# Plan: add a third direction to the heat-pulse solver

Heat carriers with one speed $v$ and one relaxation time $\tau$ leave a plane isotropically, and each collision redraws their direction cosine $\mu$. The solver replaces the continuum of $\mu$ by a pair, $\mu=\pm c/v$. We compare its moments $M_n=\int x^n u\,dx$ of the energy density $u$ with the full Boltzmann result.

In panel (b), follow each colour to the left edge. Blue has the correct $M_2$ but too small an $M_4$; orange repairs the early $M_4$ and spoils $M_2$. Orange also diffuses too fast: its solid curve climbs towards the square of its dashed level. Tuning $c$ only moves the error, so the next run changes the number of directions.

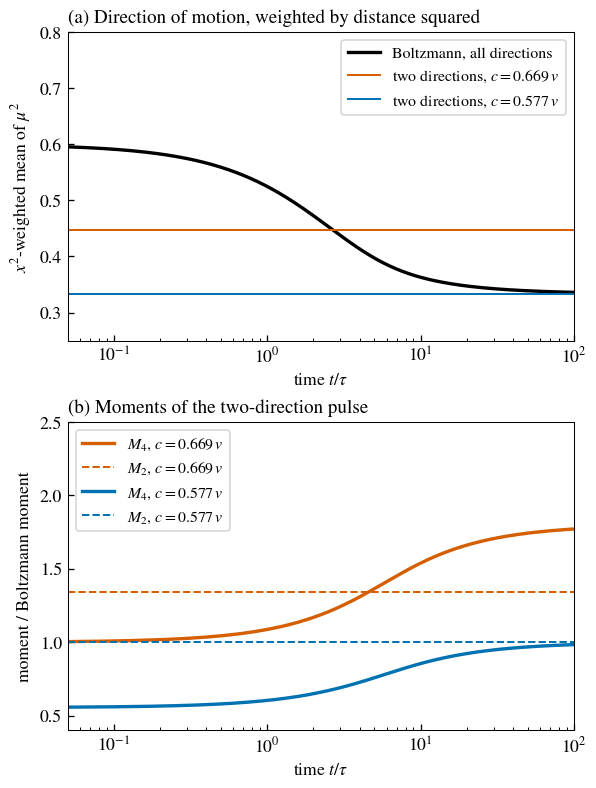

## Settings

Add a direction at rest, $\mu=0$. Early on, resting carriers have no weight in an $x^2$-weighted mean, so the moving pair alone must supply the level $p$ at which the black curve in (a) flattens on the left. Read $p$ there and set:

- moving pair: $\mu=\pm\sqrt p$, total weight $1/(3p)$
- resting direction: the remaining weight

The weights fix both the initial populations and the redraw probabilities.

## Run and test

Integrate, without a spatial grid,

$$\frac{d}{dt}[x^n\mu^k]=nv[x^{n-1}\mu^{k+1}]-\frac{[x^n\mu^k]-\langle\mu^k\rangle M_n}{\tau},$$

where $[\cdot]$ sums over all carriers and $\langle\cdot\rangle$ averages over the direction weights. $M_n$ depends on the chosen directions only through $\langle\mu^k\rangle$ with $k\le n$. Predictions:

1. $M_2$ and $M_4$ match Boltzmann at all times, and the black curve is reproduced in full.
2. $M_6$ starts at $7p^2/3$ of its Boltzmann value, about one sixth low, and recovers at late times.

Then repeat with four Gauss–Legendre directions, which should correct $M_6$ and leave $M_8$ as the first failure. In general, $N$ Gauss directions secure the moments through $M_{2N-2}$, so the highest moment needed sets $N$. A spread of carrier speeds would need its own quadrature.